Picture an electron wave crossing a crystal built from rows of "hub" atoms. Neighbouring hub rows are linked only through two rows of "rim" atoms between them, giving the wave two routes across. Now raise the energy of every atom in a broad strip, and let each edge of the strip fall between those two rim rows. The calculated transmission of this model crystal then has a hole.

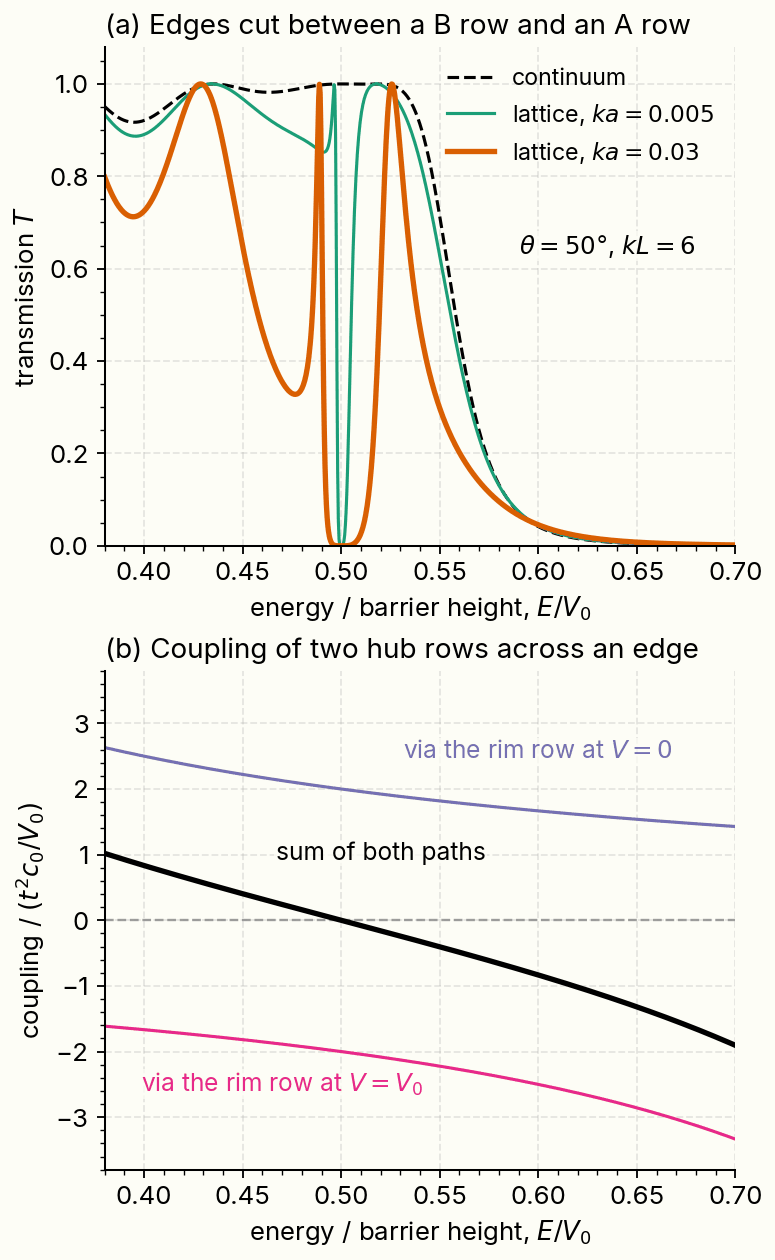

Find the hole at 0.50 in the orange and teal curves, and go straight down to the lower panel. There the electron's energy lies exactly as far above one rim row as below the other. The two routes contribute equal amounts of opposite sign, and the link between the hub rows is gone. Move left to 0.40 and the balance is lost: about +2.5 against −1.7 leaves 0.8, and much of the wave gets through. On the far right, by contrast, the wave dies out inside the strip itself.

Outside the strip, the orange wave is about 210 bond lengths long, the teal one about 1,260. A longer wave is less disturbed by a weak link, so the teal hole is narrower. But no wavelength can bridge a link that is exactly zero. The dashed curve, which smooths the atoms away, misses the hole entirely: at that same energy it shows perfect transmission.